CURRENT RESPONSIVITY OF A SCHOTTKY VIDEO DETECTOR WITH PARASITICS
Comments on one formula

A Schottky junction of differential resistance Rj and capacitance Cj, in parallel, is fed through a series resistance Rs. For small absorbed RF power P at angular frequency ω, its rectified junction current J obeys

β = J/P = [q/(2nkT)] / [1 + Rs/Rj + ω²Cj²RsRj].

Here q > 0 is the elementary charge, n the ideality factor, k the Boltzmann constant and T the junction temperature. Amplitudes are peak values, phasors carry exp(+jωt), and ⟨ ⟩ is the mean over one RF period. Voltage and current are positive in the forward direction, which on p-type silicon means silicon positive with respect to the metal.

1. On "rectified junction current"

J is the increase of the mean conduction current when the RF is applied and the mean junction voltage is held at its bias value. In the dc equivalent circuit, J is a current generator in parallel with Rj. The current in an external dc loop is a different quantity, because part of J returns through Rj. Comment 9 derives it.

2. On "junction resistance at bias"

The conduction law is

i = f(v) = Isat [exp(av) − 1], a = q/(nkT).

At the bias voltage Vb the current is Ib = f(Vb), and the slope is f′(Vb) = a(Ib + Isat). Hence

Rj = 1/f′(Vb) = nkT/[q(Ib + Isat)].

At zero bias this becomes nkT/(q Isat). The second derivative is f″ = a f′ = a/Rj. Curvature and slope therefore grow with bias in the same proportion, and their ratio stays at a.

3. On "absorbed"

P is the mean product of the alternating voltage and the alternating current at the outer terminals. It contains the heat in Rs as well as the power taken by the junction. It contains neither the power of the bias source nor the power reflected towards the RF source.

FIRST DERIVATION: A FINITE JUNCTION VOLTAGE AND A DIVISION OF POWER

4. From the exponential to the ratio at the junction

Let the junction voltage be Vb + A cos θ, with θ = ωt, and set x = aA. The conduction current is then

i = (Ib + Isat) exp(x cos θ) − Isat.

The modified Bessel functions I₀ and I₁ give the two means that are needed:

⟨exp(x cos θ)⟩ = I₀(x),
⟨cos θ exp(x cos θ)⟩ = I₁(x).

The mean current rises by

J = (Ib + Isat)[I₀(x) − 1].

The alternating power taken by the conduction path is

Pj = ⟨A cos θ · i⟩ = (Ib + Isat) A I₁(x).

The constant part of the current contributes nothing to Pj, since ⟨cos θ⟩ = 0. The capacitive current is proportional to sin θ and contributes nothing either. With A = x/a, the ratio is

J/Pj = a [I₀(x) − 1]/[x I₁(x)].

The series I₀(x) = 1 + x²/4 + x⁴/64 + … and I₁(x) = x/2 + x³/16 + … turn this into

J/Pj = (a/2)(1 − x²/16 + …).

As x → 0 the ratio tends to a/2 = q/(2nkT). The bias current has cancelled. The term x²/16 is the first relative loss of this junction ratio at finite amplitude.

5. From junction power to absorbed power

The fundamental of the conduction current has amplitude 2(Ib + Isat)I₁(x). Divided by A, it gives a conductance that tends to a(Ib + Isat) = 1/Rj as x → 0. The k-th harmonic, with k ≥ 2, has an amplitude proportional to x^k at small x. Its heat in Rs is of order x⁴ or higher, whereas the power at the fundamental is of order x². The harmonics thus drop out of the limit, and linear impedances suffice for the division of power.

The junction impedance is

Zj = Rj/(1 + jωCjRj), with real part Re Zj = Rj/(1 + ω²Cj²Rj²).

The same RF current flows through Rs and Zj. Powers in series elements at equal current stand in the ratio of their real parts, so

Pj/P = Re Zj/(Rs + Re Zj)
= Rj/[Rj + Rs(1 + ω²Cj²Rj²)]
= 1/[1 + Rs/Rj + ω²Cj²RsRj].

The product of J/Pj and Pj/P is J/P, which is the stated formula.

SECOND DERIVATION: PERTURBATION OF THE CIRCUIT EQUATION IN TIME

6. Setting up the orders

This time the terminal voltage is prescribed, and the conduction law f is a smooth function with f′ > 0. The junction charge Q(v) is smooth as well, with Q′(Vb) = Cj. The terminal voltage is U₀ + εu₁(t), where u₁ is a sinusoid of frequency ω and ε counts orders. Kirchhoff's voltage law reads

U₀ + εu₁ = v + Rs [f(v) + dQ(v)/dt].

Insert v = Vb + εv₁ + ε²v₂ + …, write g = f′(Vb) = 1/Rj, and take all derivatives of f and Q at Vb. The first order is

u₁ = v₁ + Rs i₁, i₁ = g v₁ + Cj dv₁/dt.

Its free solution decays with the time constant RsCj/(1 + Rs g), which leaves a sinusoidal v₁ of frequency ω. The second order is

0 = v₂ + Rs { g v₂ + ½f″v₁² + d/dt[Cj v₂ + ½Q″v₁²] }.

7. Taking means

The mean of the time derivative of a periodic function is zero. The voltage dependence of the capacitance, which enters through Q″, therefore adds no direct current at this order. What remains of the second-order conduction current is

⟨i₂⟩ = g⟨v₂⟩ + ½f″⟨v₁²⟩.

The first term is the response of Rj to a shift of the mean junction voltage. The second term is present without such a shift. By the definition in comment 1 it is the generator:

J = ½f″⟨v₁²⟩,

with the factor ε² left out here and in P below, since it cancels in their ratio.

The absorbed power at the same order is

P = ⟨u₁i₁⟩ = ⟨v₁i₁⟩ + Rs⟨i₁²⟩.

Two means simplify it. First, ⟨v₁ dv₁/dt⟩ = ½⟨d(v₁²)/dt⟩ = 0. Second, ⟨(dv₁/dt)²⟩ = ω²⟨v₁²⟩ for a sinusoid. Hence

⟨v₁i₁⟩ = g⟨v₁²⟩,
⟨i₁²⟩ = (g² + ω²Cj²)⟨v₁²⟩,
P = g⟨v₁²⟩ [1 + Rs g + ω²Cj²Rs/g].

Division gives, for any smooth conduction law with positive slope,

J/P = [f″/(2f′)] / [1 + Rs/Rj + ω²Cj²RsRj].

For the exponential law f″/f′ = a = q/(nkT), and the stated formula follows again.

8. A static check on the second order

When ω → 0 the capacitance carries no current, and the terminal characteristic follows from u = v + Rs f(v). Differentiation gives dv/du = 1/(1 + Rs f′), and from it

di/du = f′/(1 + Rs f′), d²i/du² = f″/(1 + Rs f′)³.

A slow sinusoid of amplitude U at the terminals raises the mean terminal current by ¼U² d²i/du² and delivers the power ½U² di/du. Their ratio is

[f″/(2f′)]/(1 + Rs/Rj)².

One factor 1 + Rs/Rj is the power loss in Rs. The other is the division of the direct current between Rj and Rs, which comment 9 obtains at any ω.

CONSEQUENCES

9. What an external dc loop receives

Let the dc loop contain a load RL that is bypassed for the RF. The mean of the second-order voltage equation becomes

⟨v₂⟩ + (Rs + RL)⟨i₂⟩ = 0, with ⟨i₂⟩ = J + ⟨v₂⟩/Rj.

Elimination of ⟨v₂⟩ yields

⟨i₂⟩ = J Rj/(Rj + Rs + RL).

For RL = 0 the external responsivity is β/(1 + Rs/Rj). For RL → ∞ the loop current vanishes and the terminal voltage shifts by −J Rj. On p-type silicon the silicon terminal thus moves negative with respect to the metal. The magnitude of the open-circuit voltage responsivity is βRj.

10. Numbers for a low-barrier p-type silicon model at 2.4 GHz

The model works at zero bias and 300 K. Its assumed parameters are n = 1.05, Isat = 3 µA, Rs = 30 Ω, a junction area of 200 µm² and a depletion width of 100 nm. The static dielectric constant of silicon is 11.7 (300 K; compiled value, Ioffe Institute). The capacitance is that of a plane depletion layer, permittivity times area divided by width.

Junction resistance Rj: 9050 Ω
Junction capacitance Cj: 0.207 pF
Ideal responsivity q/(2nkT): 18.4 A/W
Resistive term Rs/Rj: 0.00332
Capacitive term ω²Cj²RsRj: 2.65
Junction responsivity β: 5.04 A/W
External short-circuit responsivity: 5.03 A/W
Open-circuit voltage responsivity: 4.56 × 10⁴ V/W

In this model the capacitive term exceeds both the resistive term and 1. More power is therefore lost in Rs through capacitive current than is taken by the conduction path.

A junction amplitude of A = 5 mV serves as an example. The small-signal expressions give an absorbed power of 5.05 nW and a rectified junction current of 25.4 nA. The first finite-amplitude loss of the junction ratio J/Pj, which is x²/16, equals 0.21 percent.

11. Where the frequency term takes half

Relative to its value at ω → 0, β has fallen to one half when ω²Cj²RsRj = 1 + Rs/Rj. The corresponding frequency is

fc = √[(1 + Rs/Rj)/(RsRj)]/(2πCj).

For the model fc = 1.48 GHz, which lies below the operating frequency. The product RsRj enters fc under a root, whereas Cj enters directly. Halving Cj at fixed resistances doubles fc.

12. How bias changes the current and voltage responsivities

Bias changes Rj. With Rs, Cj, n and T held fixed, the two loss terms can be written as

Rs/Rj + ω²Cj²RsRj = Rs(1/√Rj − ωCj√Rj)² + 2ωCjRs.

The square is never negative and vanishes at Rj = 1/(ωCj). The largest current responsivity under bias is therefore

βmax = [q/(2nkT)]/(1 + 2ωCjRs),

reached at the bias current Ib = nkTωCj/q − Isat. With Cj kept at its zero-bias value, the model gives Ib = 81.8 µA and βmax = 15.5 A/W.

The open-circuit voltage responsivity behaves differently. From comment 9,

βRj = [q/(2nkT)] / [1/Rj + Rs/Rj² + ω²Cj²Rs].

Each term in the denominator falls or stays constant as Rj rises, so βRj grows with Rj. At the bias that maximizes β, the model's voltage responsivity is 4960 V/W, below its zero-bias value.

Forward bias first raises the current responsivity β and then lowers it, whereas the open-circuit voltage responsivity βRj falls throughout. Both are plotted against Ib for the model, each divided by its own zero-bias value, with f = 2.4 GHz, T = 300 K, n = 1.05, Isat = 3 µA, Rs = 30 Ω and Cj = 0.207 pF held fixed. At its maximum β is 3.08 times its zero-bias value, and beyond it the decline is gradual.

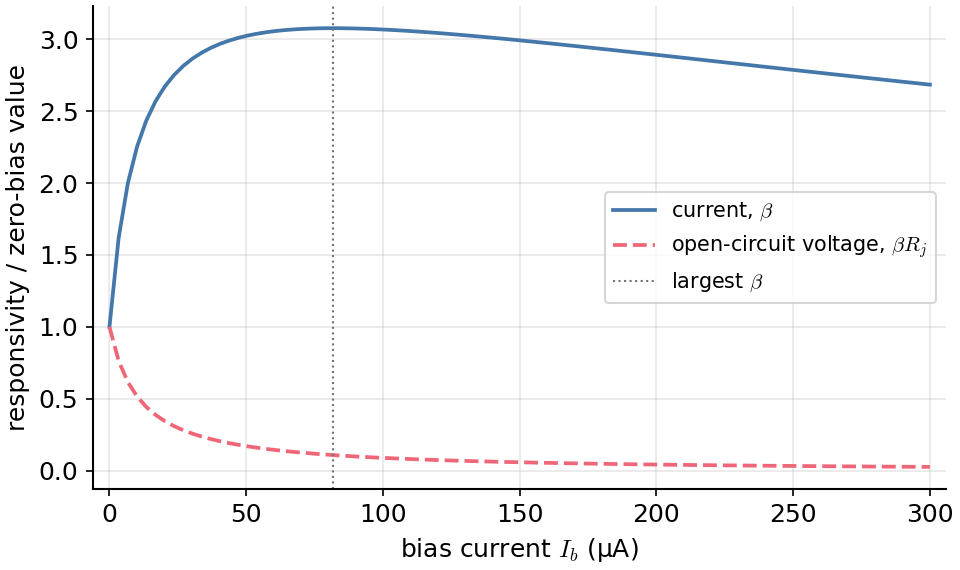

13. From absorbed to available power

A source of real impedance Z₀ delivers the fraction M of its available power to the diode impedance Z = Rs + Zj:

M = 1 − |(Z − Z₀)/(Z + Z₀)|² = 4Z₀ Re Z/|Z + Z₀|².

The junction current per watt of available power is Mβ. For Z₀ = 50 Ω connected directly to the model diode, Re Z = 41.3 Ω and Im Z = −320 Ω. These give M = 0.0747 and Mβ = 0.377 A/W. A lossless network that presents the conjugate match makes M = 1 and restores β.

WHAT EACH ROUTE ASSUMES

14. Premises common to both

The diode is a lumped circuit of Rj, Cj and Rs, with Rs constant. The conduction current follows the instantaneous junction voltage through the static law. The temperature does not change with the RF power. The circuit is in its periodic steady state, and the responsivity is the limit of J/P as P → 0.

15. Premises of the first route

The junction voltage is sinusoidal, the law is exponential with constant n, and Cj is constant over the voltage swing. In return the route gives J and Pj at finite amplitude, and with them the correction −x²/16.

16. Premises of the second route

The terminal voltage has a sinusoidal alternating part, and the expansion in ε holds for smooth f and Q with f′ > 0. The exponential law enters at the last step, through f″/f′ = q/(nkT). The capacitance may depend on voltage. In return the route gives the responsivity for a general conduction law and the current in an external dc loop.